Reprofiling interval set by collisions of VRT failures in single-error-correcting words

A word protected by a single-error-correcting code survives one failing cell and is lost when a second cell fails in the same word. Variable retention time (VRT) adds new failing cells after a retention profile has been taken, so the profile must be renewed before two of them are likely to share a word. If new failures appear at total rate A among W equal, initially clean words, the expected number of colliding pairs after a time T is

m(T) = (AT)²/(2W),

and the interval

T₀ = √(2Wε)/A

keeps the probability of an uncorrectable word at or below ε. As ε → 0 at fixed W, the ratio of the longest permitted interval to T₀ tends to 1.

Premises and notation

The refresh interval is 1024 ms. A cell is called failing once its retention time has dropped below this value, and it is counted at its first failure after profiling. The rate A therefore belongs to this refresh interval and to the operating conditions under which it was determined. Here A = 100 per day.

The model rests on these premises.

1. Clean start. At t = 0 profiling has removed every failing cell from use, so each word starts with no failing cell.
2. Persistence. A counted cell stays failing until the next profiling and delivers a wrong bit whenever its word is read.
3. Correction. The decoder restores a word with one wrong bit and does not restore a word with two or more. Other sources of wrong bits are absent.
4. Random arrival. New failures form a Poisson process of constant rate A. Each falls into one of the W words with probability 1/W, independently of the other failures and of the arrival times.

A colliding pair is an unordered pair of counted cells in the same word. A word with k counted cells holds k(k−1)/2 pairs. Let M be the total number of pairs at time T and P the probability that M ≥ 1, which is the probability that at least one word is uncorrectable. By persistence, P cannot decrease with T. Write μ = AT for the expected number of new failures and x = μ/W for the expected number per word.

First derivation: counting pairs of failures

This route looks at the failures and asks which of them share a word.

Step 1: the mean for a given number of failures. Suppose N failures have occurred. They form N(N−1)/2 pairs. Whatever word the first member of a pair occupies, the second falls into the same word with probability 1/W. Expectations add even when the events are dependent, so

E[M | N] = N(N−1)/(2W).

Step 2: the average over N. For a Poisson number of mean μ,

E[N(N−1)] = Σₙ n(n−1) exp(−μ) μⁿ/n! = μ² exp(−μ) Σₙ₌₂ μⁿ⁻²/(n−2)! = μ².

Hence

m = E[M] = μ²/(2W) = (AT)²/(2W).

Step 3: from the mean to a safe interval. M is a non-negative integer, so the indicator of the event M ≥ 1 is never larger than M. Taking expectations gives

P ≤ m.

Setting m = ε and solving for T gives T₀ = √(2Wε)/A. At this interval P ≤ ε.

Step 4: a lower bound on P. The bound of step 3 would be of little use if P were far below m. For every non-negative integer M, the indicator of M ≥ 1 is at least M − M(M−1)/2: this expression equals M(3−M)/2, which takes the values 0, 1, 1, 0 for M = 0, 1, 2, 3 and is negative beyond. Therefore

P ≥ m − E[M(M−1)/2].

The last term counts sets of two different colliding pairs. Two pairs of failures either have no member in common or share one member. Without a common member, both collide with probability 1/W². With a common member, three failures must lie in one word, which again has probability W·(1/W)³ = 1/W².

It remains to count the sets of two pairs that N failures offer. Three failures contain three pairs and hence three sets of two pairs with a common member. Four failures can be split into two disjoint pairs in three ways. The number of sets is thus

3·N(N−1)(N−2)/6 + 3·N(N−1)(N−2)(N−3)/24.

The argument of step 2 gives μ³ and μ⁴ for the expectations of the two falling products, so

E[M(M−1)/2] = [μ³/2 + μ⁴/8]/W² = m·μ/W + m²/2.

At T = T₀ we have m = ε and μ/W = √(2ε/W). The two bounds become

ε[1 − √(2ε/W) − ε/2] ≤ P(T₀) ≤ ε.

The bracket tends to 1 as ε → 0 at fixed W. The collision probability at T₀ then approaches the permitted value from below.

Second derivation: rate equations for a single word

This route follows the state of one word in time and then combines the W words.

Step 1: growth of the mean number of pairs. By premise 4, each word receives failures as a Poisson process of rate λ = A/W, and the processes of different words are independent. Let k(t) be the number of counted cells in a chosen word. Its mean obeys

d⟨k⟩/dt = λ, so ⟨k⟩ = λt.

When a new failure enters a word that already holds k of them, it forms k new pairs. The mean number of pairs in the word, c(t), therefore obeys

dc/dt = λ⟨k⟩ = λ²t, with c(0) = 0,

and c(T) = (λT)²/2. Summed over the words,

m = W c(T) = W(AT/W)²/2 = (AT)²/(2W).

Step 2: survival of one word. Let p₀ and p₁ be the probabilities that the word holds no counted cell and one counted cell. Then

dp₀/dt = −λp₀,
dp₁/dt = λp₀ − λp₁,

with p₀(0) = 1 and p₁(0) = 0. The first equation gives p₀ = exp(−λt). Inserting p₁ = g(t) exp(−λt) into the second gives dg/dt = λ, hence p₁ = λt exp(−λt). With x = λT, the word is correctable at time T with probability

p₀ + p₁ = (1 + x) exp(−x).

Step 3: survival of all words. The words are independent, so

1 − P = [(1 + x) exp(−x)]^W.

Taking the logarithm,

−ln(1 − P) = W[x − ln(1 + x)] = W ∫₀ˣ u/(1 + u) du.

Step 4: inversion for the interval. Let T* be the time at which P = ε, and let x* = AT*/W. Define

q = −ln(1 − ε)/W.

The condition for x* is x* − ln(1 + x*) = q. In the integral, 1/(1 + u) lies between 1/(1 + x*) and 1, so

x*²/[2(1 + x*)] ≤ q ≤ x*²/2.

The right inequality gives x* ≥ √(2q). The left one gives x*² − 2q x* − 2q ≤ 0, hence x* ≤ q + √(q² + 2q). Multiplication by W/A yields

(W/A)√(2q) ≤ T* ≤ (W/A)[q + √(q² + 2q)].

As ε → 0 at fixed W, q → 0 and the ratio of the two bounds tends to 1. In the same limit Wq/ε = −ln(1 − ε)/ε tends to 1. Both bounds then approach

(W/A)√(2ε/W) = √(2Wε)/A = T₀.

Since −ln(1 − ε) ≥ ε, the lower bound is itself no smaller than T₀. The simple formula therefore errs toward the shorter, safer interval.

Agreement of the two routes

The survival probability can also be obtained by placing the failures one after another. Given N = n ≤ W failures, all lie in different words with probability

W(W−1)…(W−n+1)/Wⁿ.

Averaging over the Poisson number gives

1 − P = exp(−μ) Σₙ [W!/(n!(W−n)!)] (μ/W)ⁿ = exp(−μ)(1 + μ/W)^W,

where the sum runs from n = 0 to W and the last step is the binomial theorem. Because μ = Wx, this is the product found from the rate equations.

A worked interval

Take a model memory with an assumed W = 268435456 words, and require ε = 0.001 per profiling interval. With A = 100 per day,

T₀ = √(2Wε)/A = 7.33 days.

During this time 733 new failures are expected. The interval covers 6.18 × 10⁵ refresh intervals. Rounding it down to a whole number of them keeps the guarantee, because P does not decrease with T.

The plot below shows the expected number of colliding pairs m(T) and the exact probability P(T) of an uncorrectable word, for a clean start with W = 268435456 and A = 100 per day. At T₀, where m reaches the permitted ε = 0.001, the two curves cannot be told apart. They separate only as m approaches 1, where P levels off while m keeps growing as T².

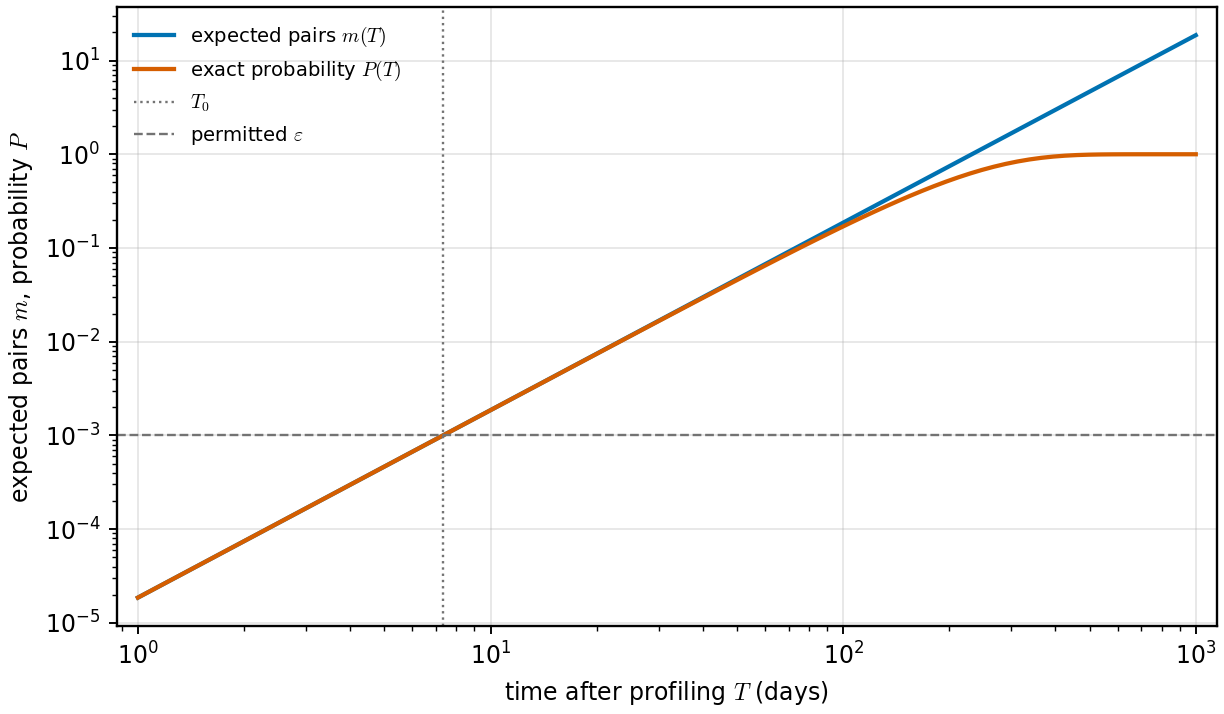

The bounds of the first route place P(T₀) between 9.99497 × 10⁻⁴ and 0.001. The bounds of the second route place T* between 7.32898 and 7.32899 days, against T₀ = 7.32715 days.

The square root fixes the scaling. Doubling A halves the interval. Four times as many words at the same total rate A double it. Reducing ε by a factor of four halves it.

The probability ε refers to one interval. For a whole service time H, divided into j equal intervals with a clean start in each, the expected number of colliding pairs is

j·[A(H/j)]²/(2W) = (AH)²/(2Wj).

To keep this sum at or below a budget B, j must be a whole number with

j ≥ (AH)²/(2WB).

The probability of any uncorrectable word during H is then at most B, by the argument of step 3 of the first route. For H = 365 days and B = 0.01, the model memory needs j = 249 intervals of 1.47 days each. With a fixed service time and budget, the permitted interval varies as 1/A² instead of 1/A, since shorter intervals also occur more often.

What the first route assumes

The safe interval follows from two ingredients: the second factorial moment E[N(N−1)] = μ², and the probability 1/W that two failures share a word. Independence of the counts in different words is not used. The lower bound on P uses more, namely the third and fourth factorial moments of the Poisson distribution and the independent placement of up to four failures.

This shows how the result changes when a premise is altered.

If N has mean μ and variance V, then E[N(N−1)] = μ² + V − μ, and

m = (μ² + V − μ)/(2W).

Failures whose number fluctuates more strongly than a Poisson number thus produce more collisions at the same mean, provided they are still placed independently.

If the words are unequal and a failure falls into word i with probability qᵢ, the factor 1/W is replaced by

Σqᵢ² = 1/W + Σ(qᵢ − 1/W)².

The second term is non-negative, so unequal words shorten the interval to √(2ε/Σqᵢ²)/A.

If the start is not clean and f words each retain one failing cell, every new failure meets an old one with probability f/W. The expected number of pairs becomes

m = μ²/(2W) + fμ/W.

Setting m = ε gives μ² + 2fμ − 2Wε = 0, and the positive root is

T_f = [√(f² + 2Wε) − f]/A.

With an assumed f = 1000, the interval of the model memory falls from 7.33 to 2.40 days. A term linear in time has appeared, because one new failure is now enough to lose a word.

What the second route assumes

The mean number of pairs requires that each word receives failures at the rate λ = A/W regardless of how many it already holds. Independence between words is not needed for this mean, but it is needed for the product in step 3 and thus for T*.

A rate that changes in time as a known function A(t) is handled by the same equations. Then ⟨k⟩ = Λ/W with Λ(T) = ∫₀ᵀ A(t) dt, and integration of dc/dt gives m = Λ²/(2W). The safe interval is the time at which Λ(T) = √(2Wε).

A rate that does not depend on k disregards the finite number of cells in a word. Let each word have b cells that fail independently, each with the constant rate A/(bW) until its first failure, so that A is the total rate at t = 0. A cell has failed by time T with probability

p = 1 − exp[−AT/(bW)] ≤ AT/(bW).

Each word has b(b−1)/2 pairs of cells, and therefore

m_b = W·[b(b−1)/2]·p² ≤ (1 − 1/b)(AT)²/(2W).

The finite word length lowers the number of collisions, and T₀ remains safe. For an assumed b = 72, the expected number of pairs at T₀ is 9.86 × 10⁻⁴ instead of 0.001.

What both routes share

Both routes use the clean start, persistence and the stated action of the decoder. Persistence can be relaxed in one direction. If some counted cells return to long retention, the pairs that fail simultaneously are a subset of the counted pairs, and P(T₀) ≤ ε still holds. The clean start cannot be relaxed without the linear term derived above. For T₀ to apply, each profiling must remove the single failures it finds, even though the code still corrects them.